LINEAR ONSET OF THE LO DENSITY OF STATES: MONOLAYER MoS2 ON A DIELECTRIC

Setup

I want the density of LO modes just above the frequency ω0 that the LO branch has at q = 0. SI units throughout; q is the in-plane wavenumber, A the cell area, and

x = ω² − ω0²,
G(x) = number of LO modes per cell and per unit of ω².

My model is a flat sheet of zero thickness, isotropic in its plane, between two thick half-spaces of relative permittivities ε1 and ε2. I take these as constant near ω0, and I leave out retardation. Mo carries the effective charge Ze, the two S atoms together −Ze. The S atoms move as one body, u is the displacement of Mo relative to them, and μ = 2 m_Mo m_S/(m_Mo + 2 m_S). The short-range forces give a q-independent ω0. The electrons of the sheet add a polarisation 2ε0 r E per area, where r is a length.

First attempt (WRONG: the surroundings do not screen)

The polarisation per area is P = Zeu/A + 2ε0 r E. For a wave along q the sheet charge is ρ = −iqP and the field is E = −iqφ. I wrote

(W) φ = ρ/(2ε0 q),

so E = −qP/(2ε0). Eliminating P gives

E = −Zeu q/[2ε0 A(1 + rq)].

With μü = −μω0² u + ZeE this becomes

x = S q/(1 + rq), S = Z²e²/(2ε0 μA).

Near threshold q ≈ x/S. The number of modes per cell inside a circle of radius q is Aq²/(4π), so I concluded

G ≈ A x/(2πS²). (wrong)

Symptom

ε1 and ε2 have dropped out of the answer. Let both grow without limit. The flux leaving the sheet is fixed by ρ, so the field must go to zero, and x must go to zero with it at any fixed q. My x stays at Sq/(1 + rq).

Faulty line

It is (W). The potential falls off as exp(−q|z|) on both sides, so the normal displacement jumps by ε0(ε1 + ε2)qφ across the sheet. Gauss's law sets this jump equal to ρ. With (W) the jump is ρ(ε1 + ε2)/2, which equals ρ only if ε1 + ε2 = 2.

Mended derivation

Let ε = (ε1 + ε2)/2. Gauss's law gives

φ = ρ/(2ε0 ε q), E = −qP/(2ε0 ε).

I insert P and solve for E:

E = −Zeu q/[2ε0 A(ε + rq)].

The equation of motion then yields

ω² = ω0² + S q/(ε + rq),

with the same S as before. In the limit of large ε, x now vanishes at fixed q, as it should.

For the density of states I need the slope

dx/dq = Sε/(ε + rq)².

As long as the circle of radius q fits inside the Brillouin zone,

G = (Aq/2π)/(dx/dq) = (Aq/2π)(ε + rq)²/(Sε).

Inverting the dispersion gives q = εx/(S − rx), hence

G(x) = A ε² S x/[2π(S − rx)³], 0 < x < S/r.

At threshold this reduces to

G ≈ A ε² (ω² − ω0²)/(2πS²).

The onset is linear. Without the Coulomb term, a dispersion x = bq² with b > 0 would give a step of height A/(4πb). Here x starts linearly in q, and G starts from zero.

Size of the error

At fixed x the full G(x) is proportional to ε². The slip therefore divides the density of states by ε² at threshold and also further up, while both circles fit inside the zone.

For numbers I let the monolayer keep the in-plane lattice constant of bulk 2H-MoS2, a = 3.16 Å at 300 K (compiled value, arXiv:1605.07067), so A = (√3/2)a² = 8.65 Å². The masses are 95.95 amu for Mo and 32.06 amu for S. The other parameters are assumed: Z = 1, ħω0 = 48 meV, r = 4 nm, and a substrate with ε2 = 4. Above the sheet is vacuum, ε1 = 1. This gives ε = 2.50 and S = 2.63 × 10¹⁷ m/s².

I compare at 0.02 meV above ħω0, using the density per energy D = 2ωG/ħ, in modes per cell and per eV:

wrong linear law: 0.196
mended linear law: 1.23
mended full form: 1.51

The mended circle has q = 0.0452 nm⁻¹, inside the zone, whose inscribed circle has radius 2π/(√3 a) = 11.5 nm⁻¹.

The two linear laws differ by the factor ε² = 6.25. Leaving out the surroundings loses 84.0 % of the density of states at the onset. This percentage belongs to the model with the assumed substrate; it depends on ε alone, through 1 − 1/ε².

The energy above ħω0 is varied here, and D is plotted for the three forms at fixed Z = 1, ħω0 = 48 meV, r = 4 nm, ε1 = 1 and ε2 = 4. All three start from zero, but the wrong law rises far too slowly. The mended linear law follows the full form at the onset and falls below it as the energy grows.

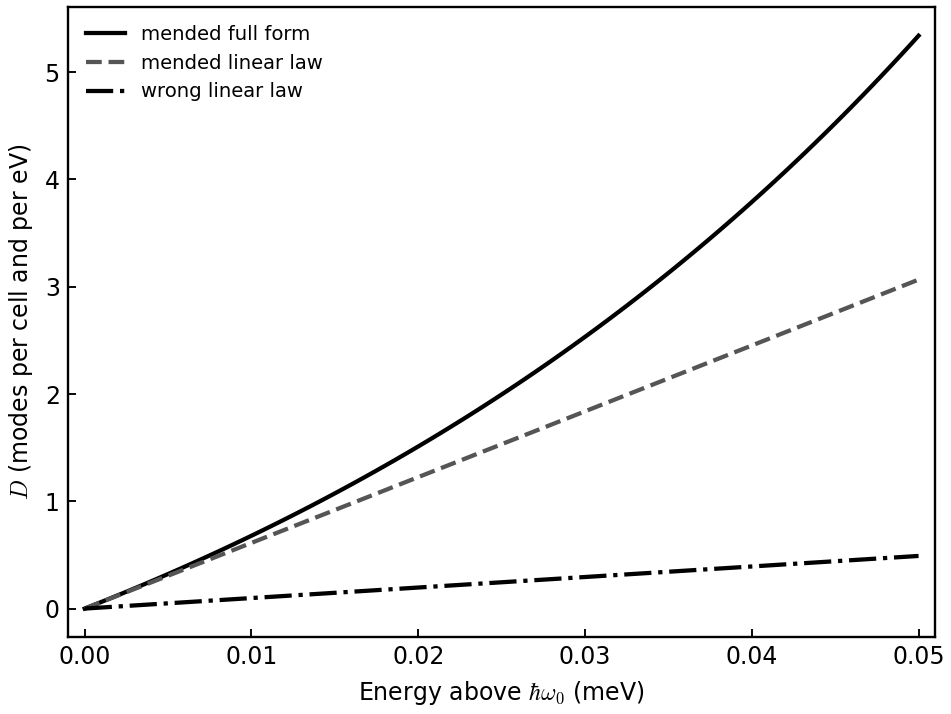

